# Occupation of an amphoteric dangling bond, and where the Fermi level goes when $U<0$

## Conventions and the claim

I take a silicon dangling bond in hydrogenated amorphous silicon as a model centre with one localised orbital. It has three charge states:

| State | Electrons | Spin states | Energy |
|---|---|---|---|
| $D^+$ | 0 | 1 | $0$ |
| $D^0$ | 1 | 2 | $E$ |
| $D^-$ | 2 | 1 | $2E+U$ |

Each energy is the total energy of the centre after its surroundings have relaxed for that charge. The first electron therefore costs $E$ and the second costs $E+U$. The reaction $2D^0\to D^++D^-$ costs $(2E+U)-2E=U$. I let $U$ have either sign: the reaction costs energy if $U>0$ and releases it if $U<0$.

I write $f_+$, $f_0$, $f_-$ for the fractions of centres in the three states, $E_F$ for the electron chemical potential, $k$ for Boltzmann's constant and $n=f_0+2f_-$ for the mean number of electrons per centre, with $0<n<2$. The mean charge per centre is $(1-n)$ elementary charges. $D^0$ alone has an unpaired spin, so $f_0$ is the paramagnetic fraction.

I want to show three things.

1. The fractions obey
$$f_+:f_0:f_-=1:2e^{(E_F-E)/kT}:e^{(2E_F-2E-U)/kT}.$$

2. At mean filling $n$ the Fermi level is
$$E_F=E+\frac U2+\frac{kT}{2}\ln\frac{n}{2-n}+kT\,\mathrm{arsinh}\,a,\qquad a=\frac{(n-1)\,e^{U/2kT}}{\sqrt{n(2-n)}}.$$
For $U<0$ and $|a|\ll1$ the last term drops out, which leaves the pinned form
$$E_F\simeq E+\frac U2+\frac{kT}{2}\ln\frac{n}{2-n}.$$

3. At $n=1$ the paramagnetic fraction is $f_0=1/(1+e^{-U/2kT})$, which for $U<0$ reads $1/(1+e^{|U|/2kT})$.

## First derivation: one centre and a reservoir

I put a single centre in contact with a reservoir at temperature $T$ and chemical potential $E_F$. A microstate with $N$ electrons and energy $W$ has the grand canonical weight $e^{-(W-NE_F)/kT}$. There are four microstates, because $D^0$ counts twice. With

$$x=e^{(E_F-E)/kT},\qquad w=e^{-U/kT},$$

the weights add up to

$$Z=1+2x+wx^2.$$

The three terms belong to $D^+$, $D^0$ and $D^-$ in this order. Their ratio is the first claim.

The mean filling follows from the same sum:

$$n=x\frac{\partial\ln Z}{\partial x}=\frac{2x+2wx^2}{1+2x+wx^2}.$$

To solve for $E_F$, I measure it from the midpoint of the two electron-addition energies $E$ and $E+U$:

$$y=e^{(E_F-E-U/2)/kT},\qquad s=e^{U/2kT}.$$

Then $x=sy$ and $wx^2=y^2$. The filling condition becomes $n(1+2sy+y^2)=2sy+2y^2$, or

$$(2-n)\,y^2+2(1-n)\,s\,y-n=0.$$

The product of the roots is $-n/(2-n)<0$, so one root is positive and one is negative. Since $y>0$ by definition, I keep

$$y=\frac{(n-1)s+\sqrt{(n-1)^2s^2+n(2-n)}}{2-n}.$$

I take $\sqrt{n(2-n)}$ out of the numerator and find

$$y=\sqrt{\frac{n}{2-n}}\left(a+\sqrt{1+a^2}\right),\qquad a=\frac{(n-1)s}{\sqrt{n(2-n)}}.$$

Because $\ln(a+\sqrt{1+a^2})=\mathrm{arsinh}\,a$, the logarithm of this line gives the second claim.

For the pinned form I need a bound on the last term. The derivative of $\mathrm{arsinh}\,a$ is $1/\sqrt{1+a^2}\le1$, so $|\mathrm{arsinh}\,a|\le|a|$. For $U<0$ this means

$$\left|E_F-E-\frac U2-\frac{kT}2\ln\frac n{2-n}\right|\le kT\,\frac{|n-1|}{\sqrt{n(2-n)}}\,e^{-|U|/2kT}.$$

At fixed $n$ the right-hand side, divided by $kT$, vanishes as $|U|/kT\to\infty$.

At $n=1$ I have $a=0$ and $y=1$ for either sign of $U$. Hence $E_F=E+U/2$ and

$$f_0=\frac{2sy}{1+2sy+y^2}=\frac{s}{1+s}=\frac{1}{1+e^{-U/2kT}},$$

which is the third claim.

## Second derivation: many centres with a fixed number of electrons

Now I replace the reservoir by a heat bath at temperature $T$, which exchanges energy but no electrons with the centres. I take $N$ identical centres that share a fixed number $nN$ of electrons, and I minimise their Helmholtz free energy. With $N_+$, $N_0$ and $N_-$ centres in the three states, the number of microstates is

$$\Omega=\frac{N!}{N_+!\,N_0!\,N_-!}\,2^{N_0}.$$

The factor $2^{N_0}$ counts the free spins. For large $N$, Stirling's formula gives the free energy per centre

$$\varphi=Ef_0+(2E+U)f_-+kT\left[f_+\ln f_++f_0\ln\frac{f_0}{2}+f_-\ln f_-\right].$$

The two constraints $f_++f_0+f_-=1$ and $f_0+2f_-=n$ leave one free variable, for which I choose $f_0$:

$$f_+=\frac{2-n-f_0}{2},\qquad f_-=\frac{n-f_0}{2}.$$

**Minimum at fixed $n$.** Both $f_+$ and $f_-$ fall by one half per unit of $f_0$, so

$$\frac{\partial\varphi}{\partial f_0}=-\frac U2+kT\ln\frac{f_0}{2\sqrt{f_+f_-}}=0.$$

The second derivative, $kT\,[1/f_0+1/(4f_+)+1/(4f_-)]$, is positive, so this stationary point is the minimum. It is a law of mass action for $2D^0\rightleftharpoons D^++D^-$:

$$\frac{f_+f_-}{f_0^2}=\frac14e^{-U/kT}=\frac w4.$$

I insert $f_+$ and $f_-$ and get $(2-n-f_0)(n-f_0)=wf_0^2$, or

$$(w-1)f_0^2+2f_0-n(2-n)=0.$$

The root that lies between 0 and the smaller of $n$ and $2-n$, as $f_\pm>0$ requires, is

$$f_0=\frac{n(2-n)}{1+\sqrt{1+(w-1)\,n(2-n)}}.$$

At $n=1$ this is $f_0=1/(1+\sqrt w)=1/(1+e^{-U/2kT})$, the third claim again. At $U=0$ it gives $f_0=n(2-n)/2=2\,(n/2)(1-n/2)$. That is the probability that exactly one of two independent spin orbitals, each filled with probability $n/2$, is occupied.

**Fermi level.** The chemical potential is the change of the minimised free energy per added electron, $E_F=d\varphi/dn$. At the minimum $\partial\varphi/\partial f_0=0$, so I may differentiate at fixed $f_0$. There $f_-$ rises and $f_+$ falls by one half per unit of $n$:

$$E_F=E+\frac U2+\frac{kT}2\ln\frac{f_-}{f_+}=E+\frac U2+\frac{kT}{2}\ln\frac{n-f_0}{2-n-f_0}.$$

This line shows where the pinning comes from. The root in the denominator of $f_0$ has the argument $(1-n)^2+w\,n(2-n)\ge w\,n(2-n)$. For $U<0$ it follows that

$$f_0<\sqrt{n(2-n)}\;e^{-|U|/2kT}.$$

As $|U|/kT$ grows at fixed $n$, $f_0$ tends to zero and the logarithm tends to $\ln[n/(2-n)]$. What remains is a mixture of $D^+$ and $D^-$. Electrons enter it in pairs at the cost $2E+U$, which is $E+U/2$ per electron.

**Back to the ratios.** The Fermi-level formula gives $f_-/f_+=e^{(2E_F-2E-U)/kT}$. The law of mass action then gives

$$\frac{f_0}{f_+}=2e^{U/2kT}\sqrt{\frac{f_-}{f_+}}=2e^{(E_F-E)/kT}.$$

These are the ratios of the first claim. With the condition on $n$ they lead to the same quadratic equation for $y$, and so to the same $E_F$.

## What each route assumes

Both routes assume thermal equilibrium among the charge states. They also assume that the centres do not interact and that spin is the sole degeneracy.

The first route needs a reservoir that fixes $T$ and $E_F$. Its ratios hold for a single centre, so they also hold centre by centre if $E$ and $U$ vary through the solid. Identical centres enter when I solve for $E_F$ at a given $n$.

The second route needs a heat bath that fixes $T$, but no electron reservoir. It also needs many centres that can exchange electrons, since it uses Stirling's formula and a derivative with respect to $n$. It takes the centres as identical from the start, because $\varphi$ contains a single $E$ and a single $U$.

## What the sign of $U$ changes

Near half filling I differentiate the second claim at $n=1$:

$$\left.\frac{dE_F}{dn}\right|_{n=1}=kT\left(1+e^{U/2kT}\right).$$

For $U<0$ this slope lies between $kT$ and $2kT$. For $U>0$ it exceeds $2kT$ and grows exponentially with $U/kT$.

The limit $T\to0$ at fixed $n$, $E$ and $U$ shows the same contrast. For $U<0$, $E_F$ tends to $E+U/2$ at every filling between 0 and 2. For $U>0$ and $n\ne1$, $|a|$ diverges and $kT\,\mathrm{arsinh}\,a$ tends to $+U/2$ if $n>1$ and to $-U/2$ if $n<1$. The Fermi level then jumps from $E$ to $E+U$ as $n$ passes 1.

## Numbers for the model centre

I set $T=$ 300 K, so that $kT=$ 25.9 meV. For the dangling bond I use two assumed values, $U=+$0.2 eV and $U=+$0.3 eV. For comparison I also take hypothetical centres with the opposite signs of $U$.

To move the filling I add donors. The assumed densities are 10¹⁷ cm$^{-3}$ for the centres and 2 × 10¹⁶ cm$^{-3}$ for the donors. I let every donor give its electron to a centre and leave out carriers in the bands and band tails. Neutrality then sets $n=1+N_d/N_t=$ 1.20, where $N_d$ and $N_t$ are the donor and centre densities. $\Delta E_F$ is the rise of the Fermi level from its value at $n=1$.

| $U$ (eV) | $f_0$ at $n=1$ | $f_0$ with donors | $\Delta E_F$ (meV) |
|---|---|---|---|
| +0.3 | 0.997 | 0.800 | 132 |
| +0.2 | 0.980 | 0.799 | 82.1 |
| −0.2 | 0.0205 | 0.0200 | 5.35 |
| −0.3 | 0.00301 | 0.00295 | 5.26 |

With positive $U$ most of the model dangling bonds are neutral and paramagnetic, and the donors raise $E_F$ strongly. With negative $U$ of the same size, the same donors move $E_F$ by less than a tenth as much.

For $U=+$0.2 eV the Fermi level climbs steeply through half filling, whereas for $U=-$0.2 eV it changes only gently there. Both curves show $E_F$ measured from $E+U/2$ against the filling $n$ at $T=$ 300 K, and the vertical line marks the filling with donors, $n=$ 1.20.

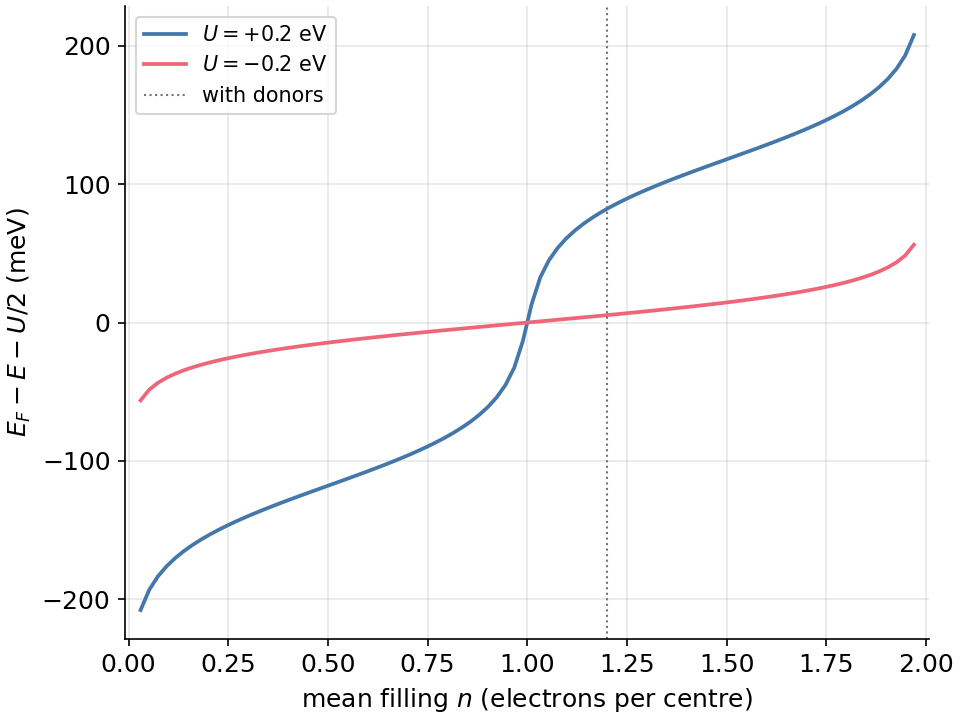

For $U=-$0.2 eV the pinned form alone gives a rise of 5.24 meV. The $\mathrm{arsinh}$ term adds 0.110 meV, within the bound of 0.110 meV from the first derivation.